## Recovering the integrals of an H6 ring from embedded self-energies

**Question**

I have output from a self-energy embedding calculation on a regular H6 ring: one orthogonalised orbital per atom, six electrons, zero temperature, no spin polarisation. The model Hamiltonian has nearest-neighbour hopping $-t$, on-site repulsion $U$ and nearest-neighbour repulsion $W$. The weak functional is Hartree–Fock and each atom is its own group. Each impurity has one bath level at the Fermi energy, with its coupling $\lambda$ fitted to the leading $1/z$ tail of the hybridisation.

The values below are made for this exercise and rounded. Their errors are independent, with the standard deviations shown.

| Quantity | Value | Standard deviation |
|---|---|---|
| $S_1=-\mathrm{Im}\,\Sigma_{ii}(i\omega_1)$, $\omega_1$ = 4 eV | 0.360 eV | 0.001 eV |
| $S_2=-\mathrm{Im}\,\Sigma_{ii}(i\omega_2)$, $\omega_2$ = 20 eV | 0.569 eV | 0.001 eV |
| $F=\Sigma_{i,i+1}$ | −1.26 eV | 0.01 eV |
| $\gamma=\langle c^\dagger_{i+1,\sigma}c_{i\sigma}\rangle$ | 0.316 | 0.001 |

Can I recover $U$, $W$ and $t$, with error bars?

**Answer**

Yes. The local self-energy gives $U$ and $\lambda$, the neighbour element gives $W$, and the bath fit then gives $t$.

**1. What the functional puts where**

Let $G_i$ be the block of $G$ on group $i$. Evaluate both group functionals with the bare integrals whose indices all lie in that group:

$$\Phi=\Phi_{\rm weak}[G]+\sum_i\big(\Phi_{\rm exact}[G_i]-\Phi_{\rm weak}[G_i]\big).$$

With the convention $\Sigma_{ab}=\delta\Phi/\delta G_{ba}$, a group term contributes only if $a$ and $b$ both lie in that group. Hence

$$\Sigma=\Sigma_{\rm weak}[G]+\sum_i\big(\Sigma_{{\rm imp},i}-\Sigma_{\rm weak}[G_i]\big).$$

This is $\Phi$-derivable if $\Phi_{\rm weak}$ is a functional of $G$ and each impurity reproduces $G_i$. Two limits follow:

- If one group spans all orbitals, the weak terms cancel and $\Sigma$ is exact within the basis.
- If $\Phi_{\rm weak}=0$, the groups are sites and the interaction is on-site, $\Phi$ is the DMFT functional.

The one-level bath replaces the condition $G_{\rm imp}=G_i$ by a match of the leading hybridisation tail.

Here the neighbour element comes from Fock exchange alone:

$$F=-W\gamma .$$

On a site, the subtraction removes the duplicate $U/2$. Half filling and particle–hole symmetry let the chemical potential absorb the remaining constants, which leaves the dynamic impurity part $\tilde\Sigma$.

**2. The impurity self-energy**

Write the impurity repulsion as $U(n_\uparrow-\tfrac12)(n_\downarrow-\tfrac12)$. The two-electron ground state has energy $-R_2$, and the states reached by adding or removing an electron have energies $\pm R_1$, where

$$R_2=\sqrt{U^2/16+4\lambda^2},\qquad R_1=\sqrt{U^2/16+\lambda^2}.$$

So $G_{\rm imp}$ has poles at $\pm(R_2\pm R_1)$. It is odd in $z$, and therefore

$$G_{\rm imp}=\frac{z(z^2-c)}{z^4-(U^2/4+10\lambda^2)z^2+9\lambda^4}.$$

Since $[d_\sigma,H]=U(n_{-\sigma}-\tfrac12)d_\sigma+\lambda b_\sigma$, the second spectral moment is $(U/2)^2+\lambda^2$. Matching the $1/z^3$ term gives $c=(3\lambda)^2$. Dyson's equation then yields

$$\tilde\Sigma(z)=z-\frac{\lambda^2}{z}-\frac1{G_{\rm imp}}=\frac{U^2}{4}\,\frac{z}{z^2-9\lambda^2}.$$

**3. Inversion**

At $z=i\omega$ the ratio $y=\omega/S$ is linear in $\omega^2$:

$$y=\frac{4(\omega^2+9\lambda^2)}{U^2}.$$

With $\Delta=y_2-y_1$ and $D=\omega_2^2-\omega_1^2$,

$$U=2\sqrt{D/\Delta},\qquad \lambda^2=\frac{y_1\omega_2^2-y_2\omega_1^2}{9\Delta}.$$

The curves lie close together at $\omega_1$ and are well separated at $\omega_2$. They show $-\mathrm{Im}\,\Sigma_{ii}(i\omega)$ for the inferred $U$ = 7.99 eV and $\lambda$ = 4.24 eV, and for both parameters raised or lowered together by 10%. The low-frequency point therefore mainly fixes the ratio $U/\lambda$, and the second point is needed to set their common scale.

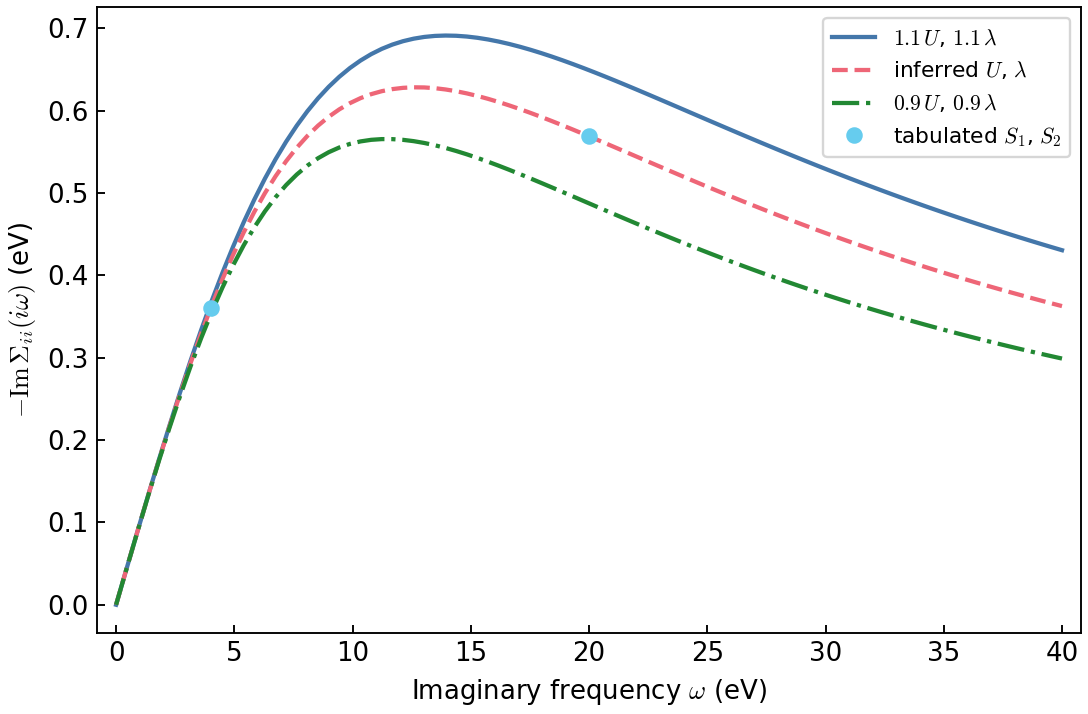

The static hopping between neighbours is $-\bar t$, with $\bar t=t+W\gamma$. Each site has two neighbours, so its hybridisation starts as $2\bar t^{\,2}/z$. The bath fit therefore sets $\lambda=\sqrt2\,\bar t$, and

$$W=-F/\gamma,\qquad t=\lambda/\sqrt2+F .$$

**4. Errors**

To first order, $\delta y_j=-y_j\,\delta S_j/S_j$. Differentiating the inversion gives

$$\delta U=\frac{U}{2\Delta}\left(\frac{y_2\,\delta S_2}{S_2}-\frac{y_1\,\delta S_1}{S_1}\right),$$

$$\delta\lambda=K\left(\frac{\delta S_2}{S_2}-\frac{\delta S_1}{S_1}\right),\qquad K=\frac{D\,y_1y_2}{18\lambda\Delta^2}.$$

For independent errors with a common $\sigma_S$,

$$\sigma_U=\frac{U\sigma_S}{2\Delta}\sqrt{\frac{y_1^2}{S_1^2}+\frac{y_2^2}{S_2^2}},\qquad \sigma_\lambda=K\sigma_S\sqrt{\frac1{S_1^2}+\frac1{S_2^2}},$$

$$\sigma_t=\sqrt{\sigma_\lambda^2/2+\sigma_F^2},\qquad \frac{\sigma_W}{W}=\sqrt{\frac{\sigma_F^2}{F^2}+\frac{\sigma_\gamma^2}{\gamma^2}} .$$

| Parameter | Inferred value (eV) | Standard deviation (eV) |
|---|---|---|
| $U$ | 7.99 | 0.011 |
| $W$ | 3.99 | 0.034 |
| $t$ | 1.74 | 0.013 |

The errors of $t$ and $W$ are correlated because both use $F$, and those of $t$ and $U$ because both use $S_1$ and $S_2$.

**5. A check with the spare information**

The value of $\gamma$ did not enter $U$ or $\bar t$, so these two can predict it. Integrating the neighbour element of $G$ over imaginary frequency, with $x=\omega/\bar t$, gives

$$\gamma=\frac1{3\pi}\int_0^\infty\!dx\left[\frac2{X^2+4}+\frac1{X^2+1}\right],\qquad X=x\left[1+\frac{U^2/(4\bar t^{\,2})}{x^2+18}\right].$$

The result is 0.316, which agrees with the tabulated 0.316 within its standard deviation.